**Why BAOAB samples positions with a fourth-order bias at high friction**

The Langevin integrators treated here split each time step h into three kinds of move:
- A: drift, q → q + (time) p
- B: kick, p → p − (time) U′(q)
- O: thermostat, p → cp + √(1 − c²) r, with c = exp(−γh) and r a standard Gaussian number

BAOAB means B for h/2, A for h/2, O for h, A for h/2, B for h/2, with q read at the end of the step.

**Conventions and claim**

One coordinate q is treated. Mass and kT are set to 1, so the target density is ρ(q) = exp(−U(q))/Z. ⟨·⟩ is an average over ρ, and E[·] is a stationary average of the algorithm. The high-friction limit is γh → ∞, where c = 0 and each O draws a fresh momentum r.

Claim: for a smooth observable a(q), E[a(q)] = ⟨a⟩ + O(h⁴).

Let y be the position at the O move. The next output position q and the next O position y₊ are

q = y + hr/2
y₊ = q + hr/2 − h²U′(q)/2

Here r is independent of y.

**Derivation 1: averages of test functions**

Stationarity of the O positions gives E[φ(y₊) − φ(y)] = 0 for any smooth φ. Both positions lie close to q:

y₊ = q + hr/2 − h²U′/2, y = q − hr/2

Taylor expansion about q gives

φ(y₊) − φ(y) = (hr − h²U′/2)φ′ + (−h³rU′/4 + h⁴U′²/8)φ″ + (h³r³/24 − h⁴r²U′/16)φ‴ + …

The factors of r are removed by Gaussian integration by parts. Since q contains r through hr/2,

E[rψ(q)] = (h/2)E[ψ′(q)]
E[r²ψ(q)] = E[ψ] + O(h²)
E[r³ψ(q)] = (3/2)hE[ψ′] + O(h³)

Each r carries a factor h, so only even powers of h survive:

0 = (h²/2)E[Lφ] + h⁴E[Mφ] + O(h⁶)

Lφ = φ″ − U′φ′
Mφ = (1/16)[φ⁗ − 3U′φ‴ + 2(U′² − U″)φ″]

The second operator, weighted with ρ, is a total derivative:

ρMφ = (1/16) d/dq [ρφ‴ − 2ρU′φ″]

Hence ⟨Mφ⟩ = 0.

For a given observable a, choose φ with Lφ = a − ⟨a⟩. Because ρLφ = (ρφ′)′, the solution is φ′(q) = (1/ρ(q)) ∫ρ(a − ⟨a⟩)dq′, integrated from −∞ to q. Two steps finish the argument:

1. The expansion gives (E[a] − ⟨a⟩)/2 = −h²E[Mφ] + O(h⁴), so every such average is correct to O(h²).
2. Applied to the observable Mφ, this gives E[Mφ] = ⟨Mφ⟩ + O(h²) = O(h²).

Inserting the second result into the first gives E[a] = ⟨a⟩ + O(h⁴).

**Derivation 2: the density in phase space**

Between two O moves the algorithm applies A(h/2), B(h), A(h/2). This map takes (y, r) to (x, s), where x is the next O position and s the momentum just before the next O. It preserves phase-space volume. Let σ be the stationary density of O positions and G the standard Gaussian density. Transporting σ(y)G(r) and integrating over s gives

σ(x) = ∫ σ(y)G(r) ds

The kick gives r − s = hU′(q), and the drifts give x − y = h(r + s)/2. Therefore (r² − s²)/2 = U′(q)(x − y). Write σ = exp(−W)/Z′ and divide by σ(x). With s averaged over G at fixed x, the condition becomes

1 = average of exp(−Δ), Δ = W(y) − W(x) + U′(q)(x − y)

Set W = U + h²w + O(h⁴), d = x − y and m = (x + y)/2. The drifts also give q = m + h²U′(q)/4. Expanding about m,

Δ = h²[(U′²/8)′ − w′]d − U‴d³/24 + O(h⁵)

Since d = O(h), Δ² is O(h⁶), and the average of Δ itself must vanish at order h⁴. At fixed x, d = hs + h²U′(x)/2 + O(h³) and m = x − hs/2 + O(h²). For a smooth function g,

average of g(m)d = (h²/2)(U′g − g′) + O(h⁴)
average of g(m)d³ = (3/2)h⁴(U′g − g′) + O(h⁶)

With D = (U′²/8)′ − w′ − U‴/8, the condition is U′D − D′ = 0, or (ρD)′ = 0. As ρD vanishes at infinity, D = 0 and

w = (U′² − U″)/8

An added constant would only change Z′ and is set to zero.

The output follows from A(h/2) and B(h/2) after the O move: q = y + hr/2 and p = r − hU′(q)/2. Its density is σ(q − hr/2)G(r) with r = p + hU′(q)/2. Up to a constant, its negative logarithm is the sum of

- U(q − hr/2) = U − hpU′/2 − h²U′²/4 + h²p²U″/8 + O(h³)
- r²/2 = p²/2 + hpU′/2 + h²U′²/8
- h²w = h²(U′² − U″)/8 + O(h³)

The terms of order h cancel, and so do those in U′². What remains is

ρ_h(q, p) = ρ(q)G(p)[1 − (h²/8)(p² − 1)U″(q)] + O(h³)

With kT = 1/β restored in mass-scaled units, the bracket reads 1 − (βh²/8)(p² − kT)U″. The Gaussian average of p² − 1 is zero, so the h² term disappears from the position density. That density equals ∫G(r)σ(q − hr/2)dr, which is even in h. Its first possible error is therefore O(h⁴).

**Two other orderings**

Let C(g) = ⟨ga⟩ − ⟨g⟩⟨a⟩.

OBABO, with a half-length thermostat move at each end, becomes q₊ = q − h²U′(q)/2 + hr in the same limit, with r independent of q. The expansion of derivation 1 now leaves ⟨U″φ″⟩/8 at order h⁴. Hence the bias is −(h²/4)⟨U″φ″⟩. Using φ″ = Lφ + U′φ′ and ⟨g′φ′⟩ = −C(g),

OBABO bias = (h²/8)C(U′² − 2U″) + O(h⁴)

In ABOBA the position z at the O move follows that same chain, and the output is q = z − h²U′(z)/4 + hr/2. This last move adds −(h²/8)⟨a″⟩ = −(h²/8)[C(U′²) − C(U″)]. The sum is

ABOBA bias = −(h²/8)C(U″) + O(h⁴)

Both orderings have an h² bias whenever their covariance expression is nonzero.

**Worked example: a model soft mode**

Take a model of an anharmonic soft mode in a perovskite oxide such as SrTiO₃. Its potential in units of kT is

U = κq²/2 + α exp(−q²/2)

where q is the mode displacement divided by a length w. The assumed parameters are κ = 1, α = 0.5, w = 0.1 Å and a mode mass of 20 amu. The curvature at the centre is κ − α, so the Gaussian term softens the well.

At 300 K the unit of time is w√(mass/kT) = 28.3 fs. A step of 16 fs is then h = 0.565 in reduced units. For this step h²U″ stays below 4, which makes the map from r to y₊ one-to-one.

The stationary densities were computed from the one-step transition probabilities on a grid of spacing 0.25 between −7 and 7. The target average is ⟨q⁴⟩ = 3.887. The relative biases of the average of q⁴, in percent, are:

| Ordering | Step 16 fs | Half that step |
|---|---|---|
| BAOAB | 0.0401 | 0.00213 |
| ABOBA | −1.20 | −0.281 |
| OBABO | 15.3 | 3.49 |

Halving the step divides the BAOAB bias by 18.8; a pure h⁴ law gives 16. The OBABO bias is divided by 4.37; a pure h² law gives 4. These numbers belong to the model with its assumed parameters.

How can BAOAB distort the phase-space density at order h² and still leave the position density correct at that order? The plot shows the h² term of ρ_h(q, p)/ρ(q), which is −(h²/8)(p² − 1)U″(q)G(p), against p at q = 0 and at q = √3, for the same model at 300 K and a step of 16 fs. The term is larger at q = √3, where U″ is larger, but at both positions the excess at |p| < 1 cancels the deficit at |p| > 1 when p is integrated out.

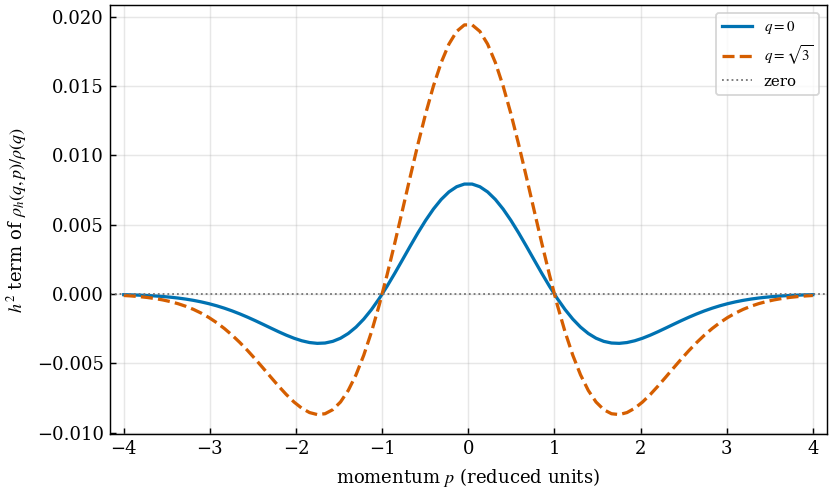

**What each route assumes**

Both routes assume one coordinate, a fresh momentum at every O move, a smooth confining U, and a stationary distribution for the steps considered.

Derivation 1 also assumes that the stationary moments stay bounded as h → 0. The function φ must be smooth, with derivatives whose growth keeps all the averages and remainders finite, and the boundary terms must vanish. The same must hold when Mφ is the observable. No expansion of the stationary density is assumed.

Derivation 2 also assumes that this density is positive and has a smooth expansion in powers of h², with remainders that can be averaged term by term. It further needs ρD → 0 at infinity. In return it gives the joint density of position and momentum, and shows that the h² error is removed by the average over p.